\section*{Appendix: Partition of frictional heat between pad and wafer}

\subsection*{Problem}

From time $t=0$ a polyurethane pad slides over a bare silicon wafer at pressure $P=20$~kPa and relative speed $V=1$~m/s. Both bodies start at the same uniform temperature. The wafer has thickness $L=0.775$~mm and thermal conductivity $k_w=130$~W/(m\,K), the compiled value for silicon (Ioffe Institute). The other parameters are assumed, so the results describe a model of this pair: friction coefficient $\mu=0.4$, pad conductivity $k_p=0.2$~W/(m\,K), and volumetric heat capacities $C=\rho c$ (density times specific heat) of $C_p=1.8$~MJ/(m$^3$\,K) for the pad and $C_w=1.6$~MJ/(m$^3$\,K) for the wafer.

Take the properties as constant and the contact as plane, laterally unbounded and perfect, meaning that the temperature is continuous across it. All frictional work is released uniformly in this plane and conducted into the two bodies; no slurry stores or removes heat.

\begin{enumerate}
\item[(a)] Treating both bodies as thermally thick, that is, as half-spaces, find the fraction of the heat that enters the pad.
\item[(b)] Find the interface temperature rise and the heat stored in each half-space at $t_1=1$~ms.
\item[(c)] Give the wafer its finite thickness and an insulated back face, keeping the pad a half-space. Find the pad's share of the flux at $t_1$ and at $t_2=1$~s.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Partition.}
The heat released per unit area and time is the shear stress times the speed,
\begin{equation}
q=\mu PV=0.4\times 20\,\mathrm{kPa}\times 1\,\mathrm{m/s}=8\,\mathrm{kW/m^2}.
\end{equation}
In each body $i=p,w$, let $z\ge0$ be the distance from the interface, $\theta_i(z,t)$ the temperature rise and $a_i=k_i/C_i$ the diffusivity. Nothing depends on the lateral coordinates, so the sliding contributes no advective term, and
\begin{equation}
\frac{\partial\theta_i}{\partial t}=a_i\frac{\partial^2\theta_i}{\partial z^2},\qquad \theta_i(z,0)=0.
\label{eq:heat}
\end{equation}
The flux $q_i=-k_i\,\partial\theta_i/\partial z$ at $z=0$ counts as positive into body $i$. The interface conditions are
\begin{equation}
\theta_p(0,t)=\theta_w(0,t)\equiv\theta_0(t),\qquad q_p+q_w=q.
\label{eq:contact}
\end{equation}
Denote the Laplace transform in time by an overbar and its variable by $s$. The transformed solution of Eq.~\eqref{eq:heat} that is bounded at large $z$, and its flux, are
\begin{equation}
\bar\theta_i=\bar\theta_0\,\exp\!\left(-z\sqrt{s/a_i}\right),\qquad \bar q_i=e_i\sqrt{s}\,\bar\theta_0,
\label{eq:transform}
\end{equation}
where $e_i=k_i/\sqrt{a_i}=\sqrt{k_iC_i}$ is the thermal effusivity. The flux balance in Eq.~\eqref{eq:contact} becomes $\bar q_p+\bar q_w=q/s$, whence
\begin{equation}
\bar\theta_0=\frac{q}{(e_p+e_w)\,s^{3/2}},\qquad \bar q_p=\frac{e_p}{e_p+e_w}\,\frac{q}{s}.
\label{eq:interface}
\end{equation}
Since $1/s$ is the transform of a constant, the pad receives at every $t>0$ the same fraction
\begin{equation}
f=\frac{q_p}{q}=\frac{e_p}{e_p+e_w}.
\label{eq:rule}
\end{equation}
The data give
\begin{equation}
\begin{aligned}
e_p&=0.600\,\mathrm{kJ\,m^{-2}\,K^{-1}\,s^{-1/2}},\\
e_w&=14.42\,\mathrm{kJ\,m^{-2}\,K^{-1}\,s^{-1/2}},
\end{aligned}
\end{equation}
so $f=0.0399$. The pad takes $q_p=0.320$~kW/m$^2$ and the wafer $q_w=7.68$~kW/m$^2$.

\paragraph{(b) Temperature and stored heat.}
For $b\ge0$ we use the transform pairs
\begin{equation}
\frac{\exp(-b\sqrt{s})}{s}\leftrightarrow\operatorname{erfc}\frac{b}{2\sqrt t},\qquad
\frac{\exp(-b\sqrt{s})}{s^{3/2}}\leftrightarrow2\sqrt t\,\operatorname{ierfc}\frac{b}{2\sqrt t},
\label{eq:pairs}
\end{equation}
with $\operatorname{ierfc}x=\exp(-x^2)/\sqrt\pi-x\operatorname{erfc}x$. Equations~\eqref{eq:transform} and \eqref{eq:interface} then invert to
\begin{equation}
\theta_i(z,t)=\frac{2q\sqrt t}{e_p+e_w}\,\operatorname{ierfc}\frac{z}{2\ell_i},\qquad \ell_i=\sqrt{a_it}.
\label{eq:profile}
\end{equation}
At $z=0$ and $t=t_1$,
\begin{equation}
\theta_0=\frac{2q\sqrt{t_1/\pi}}{e_p+e_w}
=\frac{2\times 8\,\mathrm{kW\,m^{-2}}\times\sqrt{ 1\,\mathrm{ms}/\pi}}{ 15.02\,\mathrm{kJ\,m^{-2}\,K^{-1}\,s^{-1/2}}}
=19.0\,\mathrm{mK}.
\end{equation}
The diffusion lengths at that time are $\ell_p=10.5\,\mu\mathrm{m}$ and $\ell_w=285\,\mu\mathrm{m}$. Because $\int_0^\infty\operatorname{ierfc}x\,dx=1/4$, the heat stored per unit area is
\begin{equation}
Q_i=C_i\int_0^\infty\theta_i\,dz=\frac{q\sqrt t\,C_i\ell_i}{e_p+e_w}=\frac{e_i}{e_p+e_w}\,qt.
\end{equation}
Thus $Q_p=0.320$~J/m$^2$ and $Q_w=7.68$~J/m$^2$, which add up to the frictional work $qt_1=8$~J/m$^2$. The heat divides in the ratio of the heat capacities per unit area of the warmed layers, $C_i\ell_i=e_i\sqrt t$.

\paragraph{(c) Finite wafer.}
With zero flux at $z=L$, the wafer's transformed profile is proportional to $\cosh[(L-z)\sqrt{s/a_w}]$, so that
\begin{equation}
\bar q_w=e_w\sqrt s\,\tanh\!\left(L\sqrt{s/a_w}\right)\bar\theta_0.
\end{equation}
Put $y=\exp(-2L\sqrt{s/a_w})$ and $r=(e_w-e_p)/(e_w+e_p)=1-2f=0.920$. The hyperbolic tangent equals $(1-y)/(1+y)$, and the flux balance gives
\begin{equation}
\bar q_p=\frac{fq}{s}\,\frac{1+y}{1-ry}
=\frac{fq}{s}\left[1+(1+r)\sum_{n=1}^\infty r^{n-1}y^n\right],
\end{equation}
where the series converges because $|ry|<1$. Inverting term by term with Eq.~\eqref{eq:pairs},
\begin{equation}
\frac{q_p(t)}{q}=f\left[1+(1+r)\sum_{n=1}^\infty r^{n-1}\operatorname{erfc}\frac{nL}{\ell_w}\right].
\label{eq:finite}
\end{equation}
For $0<r<1$ each term of the sum is positive and grows with time. The share therefore rises from $f$ at $t\to0$ towards $2f/(1-r)=1$ at $t\to\infty$.

At $t_1$, $L/\ell_w=2.72$, and the share exceeds $f$ by a relative amount of 0.023\,\%. At $t_2$, $L/\ell_w=0.0860$, and Eq.~\eqref{eq:finite} gives $q_p/q=0.376$, which is 9.4 times $f$. For this model wafer the effusivity rule, Eq.~\eqref{eq:rule}, thus holds to better than one part in a thousand up to $t_1$, while at $t_2$, when the diffusion length exceeds the wafer thickness, it underestimates the pad's share.

The pad's share stays at the half-space value $f=0.0399$ until the heat reaches the wafer's back face, and then climbs towards 1 over several decades of time. The figure compares Eq.~\eqref{eq:finite} with the effusivity rule on logarithmic axes, for $L=0.775$~mm and the material properties given above. The time $L^2/a_w=7.4$~ms, at which $\ell_w=L$, lies between $t_1$ and $t_2$ and sets the scale on which the two curves part.

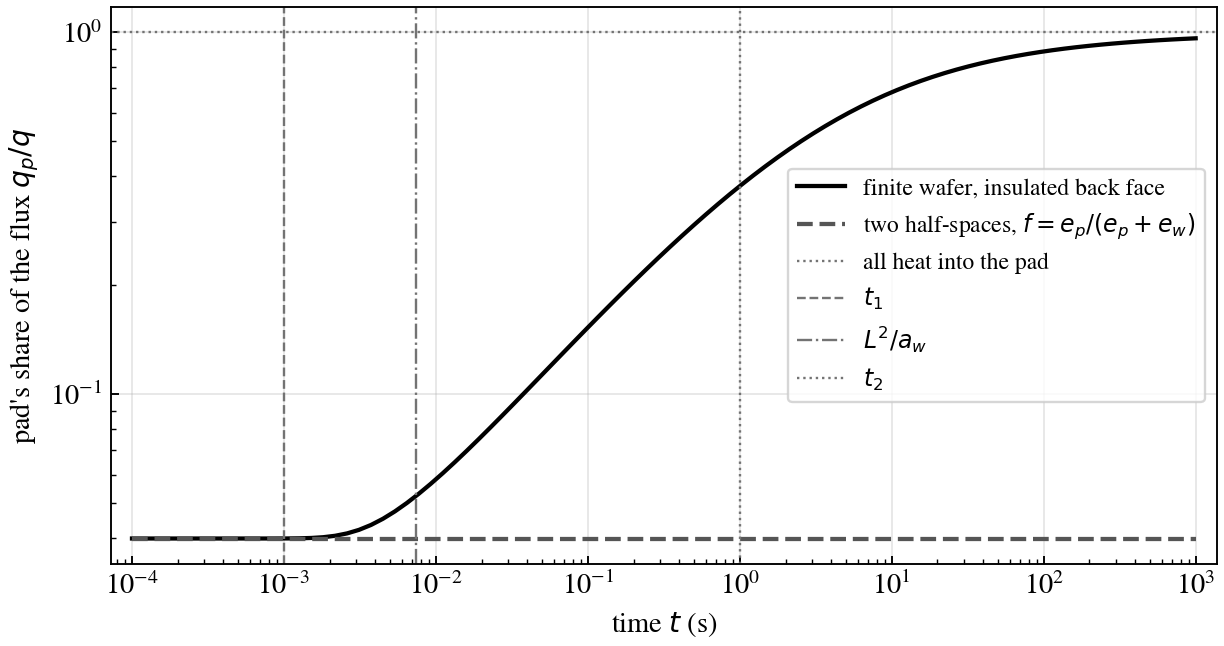

